# Surface-layer loss of a flexing rectangular beam

A vibrating beam with a lossless core and a lossy skin stores elastic energy throughout its cross-section and dissipates energy in the skin. Its quality factor $Q$ follows from comparing the two amounts. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. **Geometry.** The beam is straight and uniform, with length $L$ along $x$. Its section occupies $|y|\le w/2$ and $|z|\le h/2$, and it deflects along $z$. Thus $h$ is the thickness along the bending direction and $w$ is the width. Both are outer dimensions that include the skin.
2. **Skin.** A firmly bonded layer of thickness $d$ covers all four long faces, with $2d$ smaller than both $w$ and $h$. The core is the remaining rectangle, of sides $w-2d$ and $h-2d$.
3. **Materials.** Both materials respond linearly. The core is lossless, with Young's modulus $E$ along $x$. The skin has the complex modulus $E_1+iE_2$, where the storage modulus $E_1$ and the loss modulus $E_2$ are positive. The moduli are uniform within each material and constant over the frequencies considered.
4. **Motion.** The beam obeys Euler–Bernoulli theory. Slopes are small, the section is small compared with the length and the bending wavelength, plane sections stay plane and normal to the axis, and rotary inertia is left out.
5. **Stress.** Each lengthwise fibre is in uniaxial stress and is free to contract sideways. There is no static stress and no net axial force.
6. **Supports.** Each end is ideally clamped, pinned or free, so that the supports do no work. The skin is the sole source of loss in the model.

Oscillating quantities are real parts of complex amplitudes multiplied by $e^{i\omega t}$, where $\omega$ is the angular frequency. The quality factor is defined by

$$
\frac1Q=\frac{\Delta W}{2\pi W},
\tag{1}
$$

where $\Delta W$ is the energy dissipated in one cycle of steady vibration and $W$ is the peak elastic energy, calculated with the storage moduli.

## Step 1. The loss in a small piece of skin

Let a small piece of skin undergo the strain $\varepsilon(t)=\varepsilon_0\cos\omega t$. Multiplying the complex strain by the complex modulus and taking the real part gives the stress:

$$
\sigma(t)=\operatorname{Re}\left[(E_1+iE_2)\,\varepsilon_0e^{i\omega t}\right]
=\varepsilon_0\left(E_1\cos\omega t-E_2\sin\omega t\right).
$$

> **Predict.** One term of the stress is in phase with the strain, and the other is in phase with the strain rate. Which of them does net work over a cycle?

The work per unit volume in a strain increment is $\sigma\,\mathrm d\varepsilon$, with $\mathrm d\varepsilon=-\varepsilon_0\omega\sin\omega t\,\mathrm dt$. Over one period,

$$
\oint\sigma\,\mathrm d\varepsilon
=\varepsilon_0^2\,\omega\int_0^{2\pi/\omega}\left(E_2\sin^2\omega t-E_1\sin\omega t\cos\omega t\right)\mathrm dt .
$$

The product of sine and cosine integrates to zero, and the squared sine integrates to $\pi/\omega$. The net work therefore comes from the term in phase with the strain rate:

$$
\oint\sigma\,\mathrm d\varepsilon=\pi E_2\,\varepsilon_0^2 .
\tag{2}
$$

It is positive for $E_2>0$, so the sign chosen for the complex modulus describes dissipation.

The other part of the work, $E_1\varepsilon\,\mathrm d\varepsilon$, is the differential of $\tfrac12E_1\varepsilon^2$. This energy is stored and returned, and its peak value per unit volume is $\tfrac12E_1\varepsilon_0^2$. In the core the peak value is $\tfrac12E\varepsilon_0^2$ and the loss is zero. Storage and loss are both proportional to the square of the local strain amplitude, so the next task is to find that amplitude throughout the beam.

## Step 2. The strain in the bent beam

Write the deflection of the axis in a bending mode as

$$
u(x,t)=U(x)\cos\omega t ,
$$

and let primes denote derivatives with respect to $x$.

> **Predict.** How does the axial strain vary across the section? Is the skin on the side faces strained at all?

By premise 4, the section at $x$ turns through the small angle $\partial u/\partial x$. A point at height $z$ then moves along the beam by $-z\,\partial u/\partial x$. The derivative of this displacement with respect to $x$ is the axial strain, whose signed amplitude is

$$
\varepsilon_0(x,z)=-z\,U''(x).
\tag{3}
$$

Equation (3) places the unstrained plane at $z=0$. To justify this choice, integrate the stress over the section. The modulus is even in $z$ and the strain is odd, so the axial force vanishes, as premise 5 requires. An added uniform strain would produce a net force and is excluded.

Because the skin is bonded to the core, equation (3) holds in both materials. The top and bottom faces, at $z=\pm h/2$, have the largest strain amplitude. The side faces, at $y=\pm w/2$, are strained too: they pass through the whole range from compression to tension.

## Step 3. Stored and dissipated energy

Define the second moments of area of the core, the skin and the whole section:

$$
I_c=\int_{\text{core}}z^2\,\mathrm dy\,\mathrm dz,\qquad
I_s=\int_{\text{skin}}z^2\,\mathrm dy\,\mathrm dz,\qquad
I=I_c+I_s .
$$

> **Predict.** A cantilever and a doubly clamped beam have different curvature profiles $U''(x)$. If their sections and materials are the same, do their quality factors differ?

The squared strain $z^2U''^2$ is a function of $z$ multiplied by a function of $x$, so each volume integral splits into a section integral and a length integral. Adding the peak energies of core and skin gives

$$
W=\tfrac12\left(EI_c+E_1I_s\right)\int_0^L U''^2\,\mathrm dx .
$$

Integrating equation (2) over the skin gives

$$
\Delta W=\pi E_2I_s\int_0^L U''^2\,\mathrm dx .
$$

The same length integral appears in both, and it is nonzero for a mode that bends the beam. It cancels in equation (1), as does the factor $\pi$:

$$
\frac1Q=\frac{E_2I_s}{EI_c+E_1I_s}.
\tag{4}
$$

The two beams have the same $Q$. Under the premises, the amplitude, length, mode number and type of support all drop out, because every slice of the beam loses the same fraction of its peak energy in a cycle.

Introduce the skin's share of the second moment, $f=I_s/I$. Dividing the numerator and denominator of equation (4) by $I$ gives

$$
\frac1Q=\frac{E_2f}{E(1-f)+E_1f}.
\tag{5}
$$

What remains is the geometrical problem of finding $f$.

## Step 4. The skin's share of the second moment

> **Predict.** Is $f$ equal to the fraction of the cross-sectional area that the skin occupies? Consider the weight $z^2$ before answering.

For the whole rectangle,

$$
I=w\int_{-h/2}^{h/2}z^2\,\mathrm dz=\frac{wh^3}{12}.
$$

The core is a rectangle with the same centre, so the same integral gives

$$
I_c=\frac{(w-2d)(h-2d)^3}{12}.
$$

The skin is the difference between the two, which counts each corner once. With the abbreviations

$$
a=\frac{2d}{w},\qquad b=\frac{2d}{h},
$$

both of which lie between 0 and 1, the share is

$$
f=1-\frac{I_c}{I}=1-(1-a)(1-b)^3 .
\tag{6}
$$

The skin's share of the area is $1-(1-a)(1-b)$. Since $(1-b)^3<1-b$, the share $f$ is the larger of the two.

For a thin skin, expand equation (6) and keep the terms of first order in $d$. Call the result $f_0$:

$$
f_0=a+3b=\frac{2d}{w}+\frac{6d}{h}=\frac{2d\,(3w+h)}{wh}.
\tag{7}
$$

> **Predict.** Which pair of faces supplies the term $3b$, and where does the factor 3 come from?

Count the faces separately to first order in $d$. The top and bottom layers each have area $wd$ and lie at $|z|=h/2$, so together they contribute

$$
2\,wd\left(\frac h2\right)^2=\frac{wdh^2}{2}=3b\,I .
$$

Each side layer is a rectangle of width $d$ and height $h$, so the two contribute

$$
2\,\frac{dh^3}{12}=\frac{dh^3}{6}=a\,I .
$$

This count includes the corners twice, but their area $4d^2$ is of second order. The sum reproduces equation (7).

The factor 3 is a ratio of squared strains. The mean of $z^2$ over the section is $h^2/12$, while its value on the top and bottom faces is $h^2/4$, three times as large. These layers therefore count with three times their area fraction $b$. The side layers sample $z$ in the same way as the whole section and count with their area fraction $a$.

## Step 5. The thin-skin result

The denominator of equation (5) can be written as $E\left[1+f\,(E_1/E-1)\right]$.

> **Predict.** Does the storage modulus $E_1$ of the skin survive in $1/Q$ to first order in $d$?

It does not. The numerator of equation (5) is already of first order in $d$, so the term containing $E_1$ in the denominator first affects $1/Q$ at second order. Replacing $f$ by $f_0$ and the denominator by $E$ gives the thin-skin quality factor, denoted $Q_0$:

$$
\boxed{\;\frac1{Q_0}=\frac{2d\,(3w+h)}{wh}\,\frac{E_2}{E}\;}
\tag{8}
$$

The skin enters through the product $dE_2$. Doubling its thickness while halving its loss modulus leaves $Q_0$ unchanged.

To find the conditions under which $Q_0$ can replace $Q$, invert equation (5) and divide by $Q_0=E/(E_2f_0)$:

$$
\frac{Q}{Q_0}=\frac{f_0}{f}+f_0\left(\frac{E_1}{E}-1\right).
\tag{9}
$$

The first term contains the geometrical approximation, and the second contains the difference in stiffness between skin and core. Multiplying out equation (6) gives the geometrical remainder in two equivalent forms:

$$
\begin{aligned}
f_0-f&=b^2(3-b)+ab\,(3-3b+b^2)\\
&=3b\,(a+b)-b^2\left[3a+b(1-a)\right].
\end{aligned}
$$

For $a$ and $b$ between 0 and 1, the first form is positive, and the second is smaller than $3b(a+b)$. Dividing by $f_0=a+3b$ yields

$$
0<1-\frac{f}{f_0}<\frac{3b\,(a+b)}{a+3b}<\frac{6d}{h}.
\tag{10}
$$

Equations (9) and (10) show that $Q/Q_0$ is close to 1 when

$$
\frac{6d}{h}\ll1\qquad\text{and}\qquad f_0\left|\frac{E_1}{E}-1\right|\ll1 .
$$

Together with premises 1 to 6, these conditions are sufficient for equation (8).

## Step 6. The dependence on shape

> **Predict.** Take a ribbon with $w\gg h$ and keep the skin and materials fixed. What happens to $Q_0$ when the width is doubled? What happens when the thickness is doubled?

Rearranging equation (8) gives

$$
Q_0=\frac{E}{E_2}\,\frac{h}{6d}\,\frac{1}{1+h/(3w)} .
$$

The last factor tends to 1 as $h/w$ tends to zero, so

$$
Q_0\to\frac{E}{E_2}\,\frac{h}{6d}\qquad(w\gg h).
\tag{11}
$$

In this limit the width drops out and **the quality factor is proportional to the thickness**. At a given curvature, the stored energy grows as $wh^3$ and the loss in the top and bottom layers grows as $wdh^2$, which leaves the ratio $h/d$.

> **Predict.** For a square section, what fraction of the loss occurs on the side faces?

By equation (7), the side faces account for the fraction

$$
\frac{a}{a+3b}=\frac{h}{3w+h}
$$

of the first-order loss. For $w=h$ this is one quarter, although they make up half of the long surface. Equation (8) then becomes

$$
\frac1{Q_0}=\frac{8d}{h}\,\frac{E_2}{E}\qquad(w=h).
\tag{12}
$$

A square beam thus has three quarters of the $Q_0$ of a wide ribbon with the same thickness, skin and core.

The full result (5), the thin-skin result (8) and the ribbon limit (11) are compared below as functions of $h$, for a fixed width $w=80$ nm, the silicon core of Step 8 with $E=130.0$ GPa, and an assumed skin with $d=1$ nm, $E_1=70$ GPa and $E_2=0.5$ GPa. The thin-skin curve follows the ribbon line for $h\ll w$, has three quarters of the ribbon value at $h=w$ and half of it at $h=3w$, and then levels off as the side faces take over the loss. The full result stays close to $Q_0$ even at the smallest thicknesses shown, where $6d/h$ is no longer small, because the two corrections in equation (9) largely cancel for this soft skin.

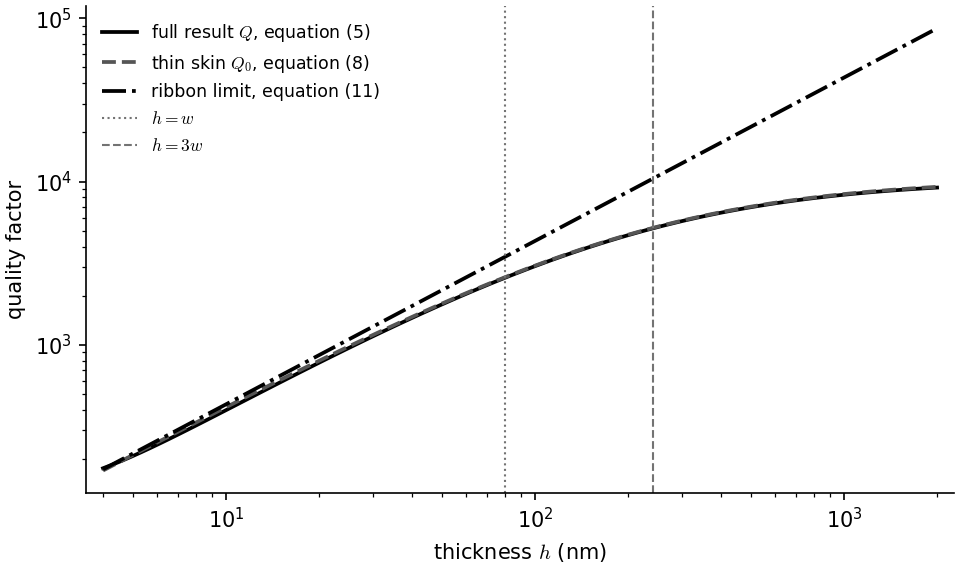

## Step 7. The width of the resonance

> **Predict.** Equation (1) defines $Q$ through energies. If the beam is driven and the frequency is swept, how is $Q$ related to the width of the resonance?

Let $U$ now be a complex amplitude. The bending moment is $M=-\int z\sigma\,\mathrm dy\,\mathrm dz$. Inserting equation (3) and the two moduli gives $M=BU''$, with the complex bending stiffness

$$
B=EI_c+(E_1+iE_2)I_s=B_1(1+i\eta),\qquad B_1=EI_c+E_1I_s .
$$

Here $\eta=E_2I_s/B_1$, which equals $1/Q$ by equation (4).

For a mass per unit length $\mu$ and a transverse load of amplitude $p(x)$ per unit length, Newton's second law for a slice reads $-\mu\omega^2U=p-M''$, or

$$
BU''''-\mu\omega^2U=p .
$$

The end conditions are $U=U'=0$ for a clamp, $U=U''=0$ for a pin and $U''=U'''=0$ for a free end. None contains $B$, so the mode shapes $\phi(x)$ of the lossless beam, which satisfy $\phi''''=k^4\phi$ with a wavenumber $k$, still meet them.

Drive one mode with the load $p=p_0\phi$ and put $U=A\phi$. Then $(Bk^4-\mu\omega^2)A=p_0$. With $\omega_0^2=B_1k^4/\mu$, the squared amplitude is

$$
|A|^2=\frac{\left(p_0/\mu\omega_0^2\right)^2}{\left(1-\omega^2/\omega_0^2\right)^2+\eta^2}.
$$

It peaks at $\omega=\omega_0$ and falls to half its peak value where the two terms in the denominator are equal. For $\eta<1$ this happens at $\omega_\pm=\omega_0\sqrt{1\pm\eta}$, so

$$
\frac{\omega_+-\omega_-}{\omega_0}=\sqrt{1+\eta}-\sqrt{1-\eta}=\eta+\frac{\eta^3}{8}+\dots
\tag{13}
$$

For $Q\gg1$, the fractional full width at half maximum of $|A|^2$ is therefore $1/Q$ to leading order.

## Step 8. A square silicon nanowire

Take a slender silicon nanowire of square section with $w=h=80$ nm, including the skin. Let its axis lie along $[100]$ and its faces be normal to the other two cube axes. The model assigns to the core the elastic constants of bulk silicon, $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (compiled values, Oses 2018).

The skin is a model layer with the assumed parameters $d=1$ nm, $E_1=70$ GPa and $E_2=0.5$ GPa. The quality factors below belong to this model.

> **Predict.** Is the modulus $E$ of the core equal to $C_{11}$, or is it smaller?

It is smaller, because premise 5 lets each fibre contract sideways. An axial strain $\varepsilon$ is accompanied by equal transverse strains $\varepsilon_\perp$ along $y$ and $z$. Hooke's law for a cubic crystal, with zero transverse stress, gives

$$
\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_\perp,\qquad
0=C_{12}\varepsilon+(C_{11}+C_{12})\,\varepsilon_\perp .
$$

Eliminating $\varepsilon_\perp$ leaves

$$
E=\frac{\sigma}{\varepsilon}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130.0\ \text{GPa}.
$$

The skin occupies 4.9 % of the section. Its first-order share of the second moment is $f_0=8d/h=0.100$, and the ratio of moduli is $E_2/E=0.00385$. Equation (12) gives

$$
\frac1{Q_0}=3.85 × 10⁻⁴,\qquad Q_0=2600.
$$

> **Predict.** The assumed skin is softer than the core. Do the two corrections in equation (9) act in the same direction or in opposite directions?

They act in opposite directions. Equation (6) gives $f=0.0963$, which is 3.69 % below $f_0$, within the tighter bound of 3.75 % from equation (10). This smaller share raises $Q/Q_0$ by 0.038. The softer skin reduces the stored energy and lowers $Q/Q_0$ by 0.046.

With both effects included, equation (5) gives

$$
Q=2580,
$$

which is 0.8 % below the thin-skin value. By equation (13), each bending resonance of the model nanowire that satisfies the premises has a fractional full width of $3.88 \times 10^{-4}$.